# Exchange-striction polarisation of an up-up-down-down chain

**Student:** The claim is that a row of collinear spins, up-up-down-down, polarises a chain of alternating charges with no spin–orbit coupling. Spins carry no electric dipole. Where does the polarisation come from?

**Lecturer:** From ions that move because exchange depends on distance. Here are the premises.

1. Sites $n=0,1,\dots,N-1$ form a ring, with $N$ a multiple of 4. The coordinate $x$ grows with $n$, and the undistorted spacing is $a$. Even sites, called A, carry charge $+q$. Odd sites, called B, carry $-q$, with $q>0$. The charges are fixed and move rigidly with the ions.
2. The spins $\mathbf S_n$ are given classical, dimensionless vectors.
3. Each nearest-neighbour bond is counted once and has energy $J(r_n)\,\mathbf S_n\cdot\mathbf S_{n+1}+\tfrac12K(r_n-a)^2$, where $r_n$ is its length and $K>0$. Positive $J$ therefore favours antiparallel spins. The stiffness $K$ contains all harmonic restoring forces at zero macroscopic field.
4. To first order, $J(r)=J_0+J'(r-a)$, with $J'=dJ/dr$ at $r=a$.
5. The total length is held at $Na$, the macroscopic electric field is zero, and the ions sit at the energy minimum.

Polarisation is positive along $+x$ and is measured from the undistorted chain. The volume belonging to one A–B pair is $v$.

**Student:** Fixed total length sounds like a convenience. If every bond wants to change, you have forbidden it.

**Lecturer:** The constraint forbids a change of the mean spacing and leaves the differences between bonds free. Write the displacement of ion $n$ as $u_n$, and define

$$\delta_n=r_n-a=u_{n+1}-u_n,\qquad b_n=\mathbf S_n\cdot\mathbf S_{n+1}.$$

The length condition is $\sum_n\delta_n=0$. The part of the energy that depends on displacements is

$$E=\sum_n\left(J'b_n\delta_n+\tfrac12K\delta_n^2\right).$$

Let $\bar b$ be the mean of $b_n$ over the ring. Since $\sum_n\delta_n=0$, I may subtract $J'\bar b\sum_n\delta_n$ without changing $E$. Completing the square then gives

$$E=\frac K2\sum_n\left(\delta_n+\frac{J'(b_n-\bar b)}K\right)^2-\frac{J'^2}{2K}\sum_n(b_n-\bar b)^2.$$

The second sum does not contain $\delta_n$. The first is a sum of squares and is smallest when each bracket vanishes:

$$\delta_n=-\frac{J'}K\,(b_n-\bar b).\tag{1}$$

**Student:** You treated the $\delta_n$ as independent when you set every bracket to zero, but they are tied together by the constraint.

**Lecturer:** The values in (1) add up to zero, because deviations from a mean do. The unconstrained minimum of the sum of squares therefore satisfies the constraint, so it is also the constrained minimum.

Now put in up-up-down-down with equal spin lengths $S$ and with sites 0 and 1 both up. The products are $b_n=+S^2,-S^2,+S^2,-S^2,\dots$, and their mean is zero. Equation (1) gives

$$\delta_{\text{parallel}}=-\frac{J'S^2}K,\qquad \delta_{\text{antiparallel}}=+\frac{J'S^2}K.$$

If $J'<0$, parallel bonds lengthen and antiparallel bonds shorten.

## From bond lengths to polarisation

**Student:** One bond grows and the next shrinks by the same amount. I would say that the dipoles cancel.

**Lecturer:** The two kinds of bond have opposite directions from positive to negative charge. Along $+x$, a parallel bond runs from A to B, and an antiparallel bond runs from B to A. The reversed charge order compensates the reversed sign of the length change, so the contributions agree.

To see this in full, note that $\sum_n\delta_n=0$ makes the displacements periodic around the ring. The change of the dipole moment is

$$\Delta p=\sum_n(-1)^nq\,u_n.$$

Group each A ion with the B ion on its right:

$$\Delta p=q\sum_j(u_{2j}-u_{2j+1})=-q\sum_j\delta_{2j}.$$

**Student:** I object to the grouping. I could have taken the B ion on the left, and the dipole of such a pair points the other way.

**Lecturer:** The dipole of the undistorted pair does reverse, but we need the change. With your grouping,

$$\Delta p=q\sum_j(u_{2j}-u_{2j-1})=+q\sum_j\delta_{2j-1}.$$

The two expressions are equal because the even and odd bond changes add up to zero. Half their sum treats all bonds alike:

$$\Delta p=-\frac q2\sum_n(-1)^n\delta_n.$$

Insert (1). The term with $\bar b$ drops out, since $\sum_n(-1)^n=0$ for even $N$. The ring has $N/2$ pairs and volume $Nv/2$, so division by that volume gives

$$P=\frac{qJ'}{Kv}\,\frac1N\sum_n(-1)^n\,\mathbf S_n\cdot\mathbf S_{n+1}.\tag{2}$$

For up-up-down-down the average in (2) is $S^2$, hence

$$P=\frac{qJ'S^2}{Kv},\qquad |P|=\frac{q|J'|S^2}{Kv}.\tag{3}$$

**Student:** Why is there no factor of two? Two bonds change per pair.

**Lecturer:** Both changes describe the same relative displacement. Put $X=u_A-u_B$, with one $u_A$ for all A ions and one $u_B$ for all B ions. The A-to-B bond has length $a-X$, and the B-to-A bond has length $a+X$. The dipole change per pair is $qu_A-qu_B=qX$, so $X$ is counted once. From the parallel bond, $X=-\delta_{\text{parallel}}=J'S^2/K$, in agreement with (3).

## The two order parameters

**Student:** The result is also quoted as proportional to $\mathbf L_A\cdot\mathbf L_B$. I see an $S^2$ and no vectors.

**Lecturer:** Look at each kind of site separately. In up-up-down-down the A spins alternate in sign from one A site to the next, and so do the B spins. Keep the alternation and free the directions and lengths:

$$\mathbf S_{2j}=(-1)^j\mathbf L_A,\qquad \mathbf S_{2j+1}=(-1)^j\mathbf L_B.$$

An A-to-B bond has the product $\mathbf S_{2j}\cdot\mathbf S_{2j+1}=\mathbf L_A\cdot\mathbf L_B$. The following B-to-A bond has $\mathbf S_{2j+1}\cdot\mathbf S_{2j+2}=-\mathbf L_A\cdot\mathbf L_B$. The factor $(-1)^n$ in (2) makes both contributions equal, so

$$P=\frac{qJ'}{Kv}\,\mathbf L_A\cdot\mathbf L_B.\tag{4}$$

Setting $\mathbf L_A=\mathbf L_B$ with length $S$ recovers (3). Reversing $\mathbf L_B$ alone gives up-down-down-up, and $P$ changes sign.

**Student:** A polarisation is a polar vector. How can a scalar product of two spins know which way to point?

**Lecturer:** The spin pattern supplies the direction, through which bonds, A-to-B or B-to-A, have the positive spin product. The sign of $\mathbf L_A\cdot\mathbf L_B$ records this choice. Invert the chain through an A site, so that site $n$ goes to $-n$. Spins are axial vectors and do not flip under inversion. The new spin at $2j$ is the old one at $-2j$, which is $(-1)^j\mathbf L_A$, so $\mathbf L_A$ is unchanged. The new spin at $2j+1$ is the old one at $-2j-1=2(-j-1)+1$. This is $(-1)^{j+1}\mathbf L_B$, so $\mathbf L_B$ changes sign. The product $\mathbf L_A\cdot\mathbf L_B$ is therefore odd under this inversion, as $P$ is.

Time reversal flips both vectors and leaves the product alone, as it leaves $P$ alone.

**Student:** And spin–orbit coupling?

**Lecturer:** The energy contains spins through scalar products of pairs. Rotate all spins by a common rotation while the lattice stays put, and every $b_n$ is unchanged. Equation (4) then gives the same $P$, along the same chain axis, whichever way the common spin axis points. No term ties the spins to the lattice directions, and no spin–orbit parameter enters the model.

There is also a contrast with terms linear in $\mathbf S_n\times\mathbf S_{n+1}$. Such terms vanish for collinear spins, whereas (4) reaches its greatest magnitude, at given lengths of $\mathbf L_A$ and $\mathbf L_B$, when these vectors are collinear.

## Who holds the pattern together?

**Student:** You assumed the spin pattern. With nearest-neighbour exchange $J_0$ of one sign, I would expect a simple ferromagnet or antiferromagnet.

**Lecturer:** Add antiferromagnetic couplings between neighbouring A spins and between neighbouring B spins, and take them strong enough to fix the alternation within each kind. Each B spin then has two A neighbours of opposite direction, so the $J_0$ terms cancel and leave the angle between $\mathbf L_A$ and $\mathbf L_B$ free.

The lattice settles the angle. With $\bar b=0$, the last term of the completed square gives, for the two bonds of a pair,

$$\varepsilon=-\frac{J'^2}{K}\left(\mathbf L_A\cdot\mathbf L_B\right)^2.$$

For $J'\neq0$ and fixed nonzero lengths, this is lowest when $\mathbf L_A$ and $\mathbf L_B$ are parallel or antiparallel. These two choices have equal energy and opposite polarisation.

**Student:** The added couplings depend on distance too. Don't they move the ions and spoil (4)?

**Lecturer:** Not at first order. The distance between A sites $2j$ and $2j+2$ changes by $\delta_{2j}+\delta_{2j+1}$. Every such A pair has the same spin product, $-|\mathbf L_A|^2$. The linear energy is therefore a constant times $\sum_j(\delta_{2j}+\delta_{2j+1})=\sum_n\delta_n=0$. The same sum appears for the B pairs.

## Why the commensurate phase matters

**Student:** Suppose that the spins form a wave whose period does not match four sites. Is there still a polarisation?

**Lecturer:** Equation (2) decides. Take a collinear wave of amplitude $M$ that fits the ring:

$$S_n=M\cos(n\theta+\varphi),\qquad \theta=\frac{2\pi k}N,$$

with integer $k$. The product formula for cosines gives

$$b_n=\frac{M^2}2\left[\cos\theta+\cos\big((2n+1)\theta+2\varphi\big)\right].$$

The first term is uniform and disappears from the alternating sum. The second contributes the real part of

$$\frac{M^2}{2N}\,e^{i(\theta+2\varphi)}\sum_{n=0}^{N-1}z^n,\qquad z=e^{i(2\theta+\pi)}.$$

Because $z^N=e^{i(4\pi k+N\pi)}=1$, the geometric sum vanishes unless $z=1$. That requires $\theta=\pm\pi/2$ up to a multiple of $2\pi$, which is a period of four sites. Every other wave on the ring gives $P=0$.

**Student:** So period four is sufficient?

**Lecturer:** It is necessary for these waves, but the phase matters as well. At $\theta=\pi/2$ the sum is $N$, and the average in (2) becomes

$$\frac{M^2}2\cos\left(\frac\pi2+2\varphi\right)=-\frac{M^2}2\sin2\varphi.$$

For $\varphi=0$ the pattern is up, zero, down, zero. Then $\mathbf L_B=0$ and $P=0$. For $\varphi=-\pi/4$ and $M=\sqrt2\,S$ the pattern is up-up-down-down, and the average is $S^2$, as before.

**Student:** What about a helix with spins of fixed length $S$, turning by the same angle $\theta$ at each step?

**Lecturer:** Every bond then has $b_n=S^2\cos\theta$. There is no alternation, so exchange striction gives $P=0$ in this model.

## A second route

**Student:** I would trust the factor in (3) more if it came out without counting displacements.

**Lecturer:** Then let an electric field do the counting. Write $G=\mathbf L_A\cdot\mathbf L_B$ and hold a macroscopic field $F$ along $+x$. The displacement-dependent energy per pair, including the work term $-qFX$, is

$$g(X)=J'G(-X)+J'(-G)X+\tfrac12K(X^2+X^2)-qFX=KX^2-(2J'G+qF)X.$$

Its minimum is at $X=(J'G+\tfrac12qF)/K$, with the value

$$g_{\min}=-\frac{(2J'G+qF)^2}{4K}.$$

The dipole per pair is minus the derivative with respect to the field:

$$-\frac{\partial g_{\min}}{\partial F}=\frac{q(2J'G+qF)}{2K}.$$

At $F=0$ this is $qJ'G/K$. Division by $v$ gives (4). The part linear in $F$ is the field-induced displacement, which is present even for $G=0$.

**Student:** One more complaint. Exchange is not a straight line in $r$. Why stop at $J'$?

**Lecturer:** Consider the displacements described by the single variable $X$. For a general smooth $J(r)$, the exchange energy per pair is

$$G\,[J(a-X)-J(a+X)].$$

It is odd in $X$, so the second derivative $J''$ cancels. The first correction comes from the third derivative. For a specific law we can compute the difference, and we shall do so in the numbers.

## Illustration: a model of the commensurate phase of YMn₂O₅

**Student:** Manganese ions are all positive. Where is your $-q$?

**Lecturer:** Let us build a model pair. Assume formal charges of 3 for Y and −2 for O, in units of the elementary charge $e$. Neutrality leaves 7 for the two Mn ions. Assume that these are divided as $Q_A/e=$ 4 and $Q_B/e=$ 3, and that the remaining ions, with total charge $-(Q_A+Q_B)$, follow the midpoint of the Mn pair. The dipole change per pair is then

$$Q_Au_A+Q_Bu_B-(Q_A+Q_B)\frac{u_A+u_B}2=\frac{Q_A-Q_B}2\,(u_A-u_B).$$

The alternating charge is thus $q=(Q_A-Q_B)/2$, which is 0.5 $e$. The common positive charge drops out.

**Student:** And the other parameters?

**Lecturer:** They are all assumed:

- The commensurate phase is represented by the period-four chain, with A and B alternating and $\mathbf L_A$ parallel to $\mathbf L_B$.
- The spin lengths are $|\mathbf L_A|=$ 1.5 and $|\mathbf L_B|=$ 2, so $G=$ 3.
- The exchange follows $J(r)=J_0e^{-(r-a)/\rho}$ with $J_0=$ 5 meV and $\rho=$ 0.25 Å.
- The bond stiffness is $K=$ 10 eV/Å².
- The volume per Mn pair is $v=$ 90 Å³.

The exchange law gives $J'=-J_0/\rho=$ −20.0 meV/Å. The relative displacement follows as

$$X=u_A-u_B=\frac{J'G}K,$$

which is −0.00600 Å. Parallel bonds lengthen by the magnitude of this value, and antiparallel bonds shorten by the same amount. The polarisation is

$$P=\frac{qJ'G}{Kv},$$

which is −5.34 × 10⁻⁴ C/m². The minus sign says that $P$ points along $-x$, from the B ion of a parallel bond towards its A ion. The striction energy $\varepsilon=-(J'G)^2/K$ is −0.360 meV per pair.

Two equally deep minima lie on opposite sides of $X=0$, one for parallel and one for antiparallel $\mathbf L_A$ and $\mathbf L_B$, while for perpendicular vectors the minimum is higher and sits at $X=0$. The curves show the displacement-dependent energy per pair at zero field, $KX^2-2J'(\mathbf L_A\cdot\mathbf L_B)X$, with the spin lengths held at 1.5 and 2, $J'=$ −20.0 meV/Å and $K=$ 10 eV/Å².

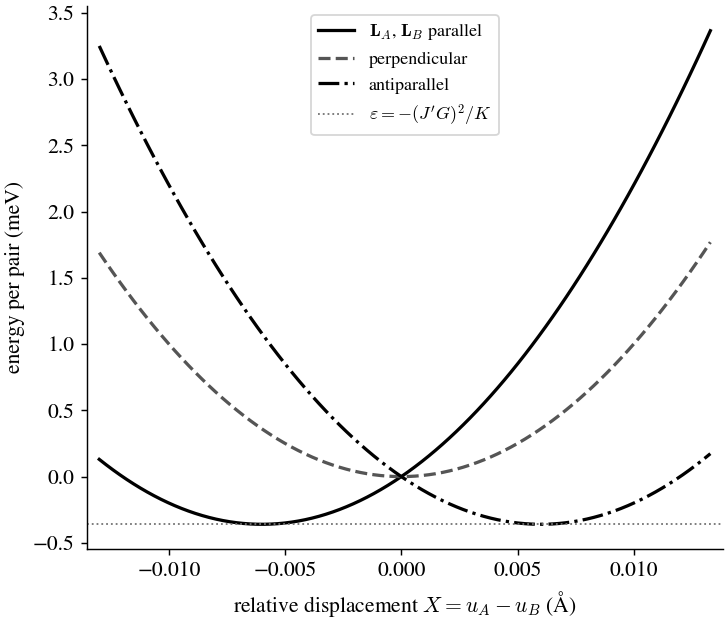

**Student:** And the curvature of the exponential?

**Lecturer:** With $y=X/\rho$, setting the derivative of the full energy $G[J(a-X)-J(a+X)]+KX^2$ to zero gives

$$y=-\frac{GJ_0}{K\rho^2}\cosh y.$$

Its numerical solution has a magnitude larger than the linear one by the fraction 2.9 × 10⁻⁴. The polarisation changes by the same fraction, since $P=qX/v$.

**Student:** So this is a prediction for YMn₂O₅?

**Lecturer:** It is the polarisation of the model chain, because its charges, spins, exchange, stiffness and volume were assumed. The derived statement is (4): under the listed premises, the polarisation is $qJ'\,\mathbf L_A\cdot\mathbf L_B/(Kv)$, and reversing one of the two order parameters reverses it.